Apparent activation energy of an oxidised depth: an inverse problem

Problem

Tungsten is oxidised for a fixed time t in the modification step of an etch cycle. The oxide depths x below are made for the exercise, so the inferred parameters belong to the model, not to real tungsten. Each depth has an independent relative standard error s = 2 %. Times and temperatures are taken as error-free.

Temperature | x₁ at t₁ = 120 s | x₂ at t₂ = 1800 s
250 °C (cold) | 0.721 nm | 5.94 nm
400 °C (hot) | 26.3 nm | 121 nm

Find the activation energies of both rate constants, their errors, and the local activation energy of depth.

Model

Premises: a planar oxide starting from x = 0, constant oxidant supply, no oxide loss, and quasi-steady diffusion in series with a first-order interface reaction. The two resistances add, dt/dx = 2x/B + 1/v, with parabolic constant B and linear constant v. With A = B/v, integration gives

x²/B + x/v = t, or x² + Ax = Bt. (1)

Take B ∝ exp(−βEb) and v ∝ exp(−βEl), where β = 1/(kT), k is Boltzmann's constant and T the absolute temperature.

Differentiate (1) at fixed t and multiply by B/x:

(2x + A) d ln x = x d ln B + A d ln v. (2)

The local activation energy of depth, E = −∂ ln x/∂β at fixed t, is therefore

E = (x Eb + A El)/(2x + A). (3)

It passes from El for x ≪ A (reaction-limited) to Eb/2 for x ≫ A (diffusion-limited).

Inversion

By (1), t/x is linear in x. At each temperature,

1/B = (t₂/x₂ − t₁/x₁)/(x₂ − x₁), 1/v = t₁/x₁ − x₁/B.

Cold: B = 0.0382 nm²/s, v = 0.00678 nm/s, A = 5.64 nm.
Hot: B = 9.18 nm²/s, v = 0.589 nm/s, A = 15.6 nm.

With Δβ = β(cold) − β(hot) = 4.94 eV⁻¹,

Eb = ln[B(hot)/B(cold)]/Δβ = 1.109 eV,
El = ln[v(hot)/v(cold)]/Δβ = 0.903 eV.

Errors

Work to first order in the relative depth errors εᵢ = δ ln xᵢ, and put cᵢ = 2xᵢ + A. Write (2) for both times and solve:

δ ln B = (c₂ε₂ − c₁ε₁)/(x₂ − x₁),
δ ln v = (x₂c₁ε₁ − x₁c₂ε₂)/[A(x₂ − x₁)].

Independent errors add in quadrature, so ln B and ln v have standard errors sGb and sGl, with gains

Gb = √(c₁² + c₂²)/(x₂ − x₁),
Gl = √(x₂²c₁² + x₁²c₂²)/[A(x₂ − x₁)].

Cold: Gb = 3.62, Gl = 1.49. Hot: Gb = 2.81, Gl = 7.23.

Each energy then has the standard error σ = s√[G(cold)² + G(hot)²]/Δβ:

σ(Eb) = 0.019 eV, σ(El) = 0.030 eV.

The hot pair supplies 96 % of the variance of El. Both hot depths exceed A, so their sensitivity to ln v, A/(2x + A), is below 1/3.

Arrhenius slopes

From cold to hot, (3) gives:

at t₁, E falls from 0.83 to 0.63 eV;
at t₂, E falls from 0.67 to 0.58 eV.

All four values lie between Eb/2 and El.

The oxidation time t is varied in the plot, which shows E from (1) and (3) at 250 °C and 400 °C with the inferred B and v; the points mark these four values. Both curves fall from El towards Eb/2, but the hot one does so earlier: the depth reaches x = A at t = 2A²/B, which is 53 s when hot and 1700 s when cold.

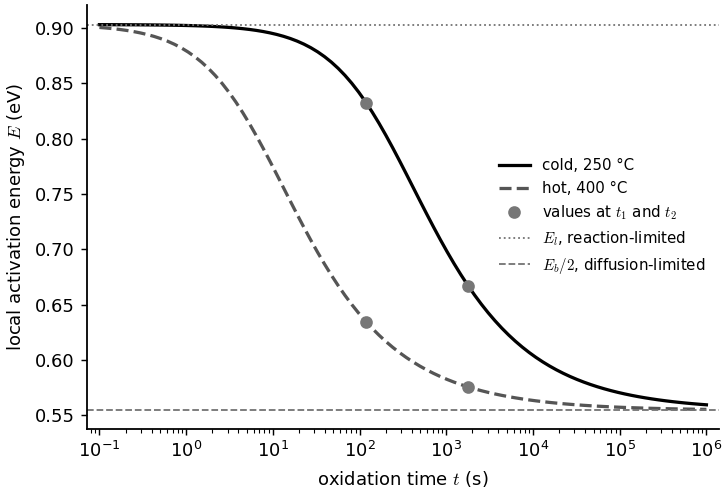

The two-point slope S = ln[x(hot)/x(cold)]/Δβ is the mean of E over the interval in β. It is 0.728 eV at t₁ and 0.610 eV at t₂, each with standard error √2 s/Δβ = 0.006 eV.

Reading the long exposure as purely diffusion-limited would give Eb = 2S = 1.22 eV. Because El > Eb/2, this is too high, here by more than five times σ(Eb).